# Chlorine per silicon atom, from a balance and a gas analysis

A reactor is fed with silicon tetrachloride in hydrogen, and solid silicon deposits. There are two ways to follow it. One is to weigh the solid, which gives $y$, the deposited share of the silicon fed in. The other is to analyse the gas, which gives $x$, the share of all chlorine atoms found as HCl. The balance sees no chlorine, and the HCl reading sees no silicon.

Atom counting joins them. Chlorine that is not in HCl, a share $1-x$, sits on gaseous silicon. Let $n$ be the mean number of chlorine atoms per gaseous silicon atom. The feed brings four chlorine atoms per silicon atom, so the share of silicon left in the gas is

$$1-y=\frac{4(1-x)}{n}, \qquad\text{hence}\qquad n=\frac{4(1-x)}{1-y}.$$

In panel (b), each coloured line belongs to one fixed $n$: 4, 3 or 2. All three meet at the upper right corner, where all chlorine is HCl and all silicon is solid. The black path is a calculated equilibrium between the gas and solid silicon, using thermodynamic data close to those of the real system. Its dots are 100 K apart.

With the tick marks as a guide, a dot can be placed to about ±0.01 on either axis. The table takes six of the eight dots; the last column follows from the two before it, with both reading errors added in the worst way.

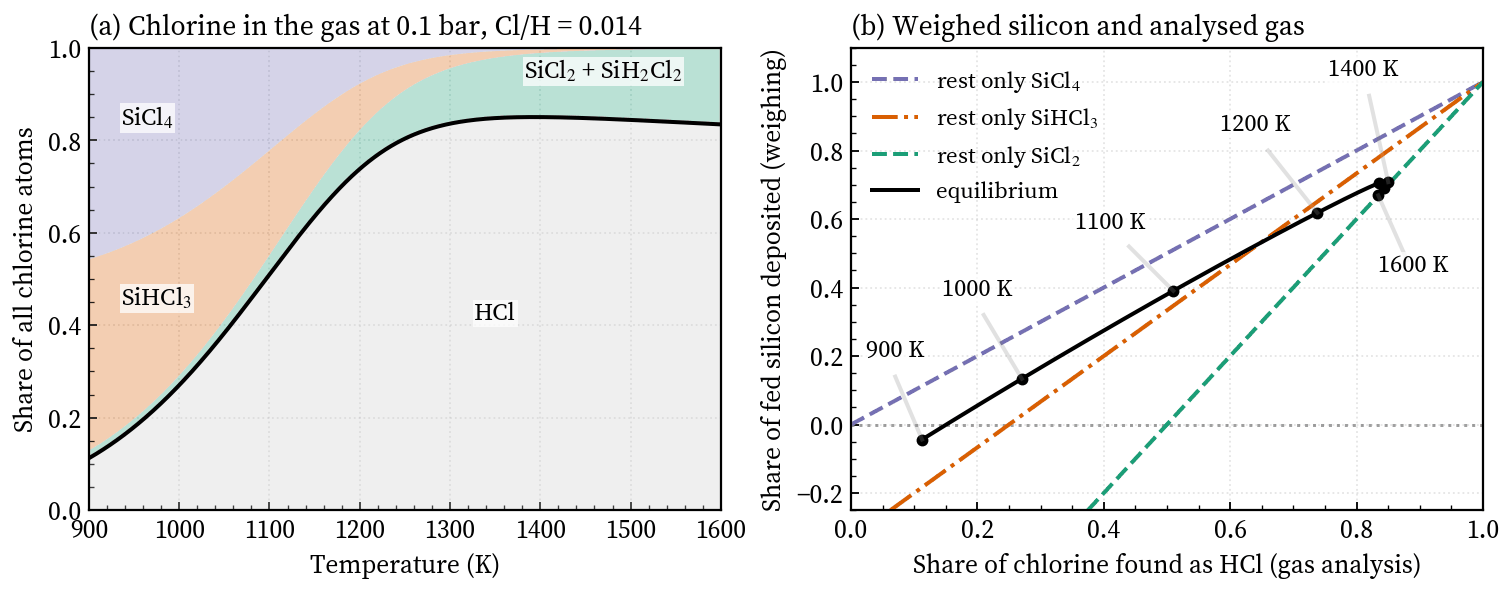

| Temperature (K) | $x$, from gas | $y$, from weighing | $n$ |
|---|---:|---:|---:|
| 900 | 0.11 | −0.04 | 3.4 ± 0.1 |
| 1000 | 0.27 | 0.13 | 3.4 ± 0.1 |
| 1100 | 0.51 | 0.39 | 3.2 ± 0.1 |
| 1200 | 0.74 | 0.62 | 2.7 ± 0.2 |
| 1400 | 0.85 | 0.71 | 2.1 ± 0.2 |
| 1600 | 0.83 | 0.67 | 2.1 ± 0.2 |

**The straight stretch hides a change of molecules.** From 1000 to 1200 K, $y$ rises by 0.49 and $x$ by 0.47. The path therefore climbs with a slope of about 1, like the purple line for pure SiCl₄. Yet $n$ is well below 4 and falling. The composition is given by the slope of a ray from the dot to the upper right corner, which is $4/n$, and not by the slope of the path itself.

The difference can be expressed in silicon. Had $n$ stayed at 3.4 up to 1200 K, an HCl share of 0.74 would have meant

$$y=1-\frac{4\times0.26}{3.4}=0.69.$$

The dot lies at 0.62. The missing 0.07 of the feed is still in the gas, because the remaining chlorine is now spread over more silicon atoms.

**HCl appears before there is any net deposit.** At 900 K the weighing gives a loss: the gas removes solid silicon, although part of the chlorine is already HCl. Follow the path up to the dotted zero line and read $x$ there. That much HCl goes with no net gain in solid at all. Replacing a chlorine atom of SiCl₄ by hydrogen makes SiHCl₃ and HCl without depositing anything.

**An average of 3 is not a gas of SiHCl₃.** Find where the black path crosses the orange line. Take the HCl share at the crossing over to the black curve in panel (a), and read the temperature below it. At that temperature the purple band is about twice as thick as the green one. This is what the count demands: for the mean to be 3, each silicon atom carrying four chlorines must be balanced by one carrying two, and the bands count chlorine. The orange band can have any thickness without shifting this balance. The two measurements together fix the mean, but not the mixture behind it.

**One gas reading can belong to two weights.** The unlabelled dot between 1200 and 1400 K is the one for 1300 K. It stands almost straight above the dot for 1600 K. An HCl analysis could hardly tell these two states apart, while a balance could: their vertical distance is silicon that is solid at 1300 K and gaseous at 1600 K. Panel (a) shows the reason. At 1300 K some of the chlorine outside HCl is still held in threes and fours; at 1600 K nearly all of it is held in pairs, so the same amount of chlorine keeps more silicon in the gas.

The table also shows where the method weakens. The error of $n$ is largest for the dots nearest the upper right corner, because there $1-x$ and $1-y$ are both small while the reading error is the same as elsewhere. For the hot dots, the green line is a better ruler than the axes: the dot for 1600 K lies on it, which puts $n$ much closer to 2 than the table can.

The counting itself does not need equilibrium. In a steadily running reactor it holds for any gas, provided that all the deposited silicon is weighed and all chlorine outside HCl is bound to gaseous silicon. If the gas holds only molecules with one silicon atom, a measured point above the purple line would mean more than four chlorines on each, and so an error in one of the two measurements or a leak in the balance of atoms.

The calculation behind this needed 0.26 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
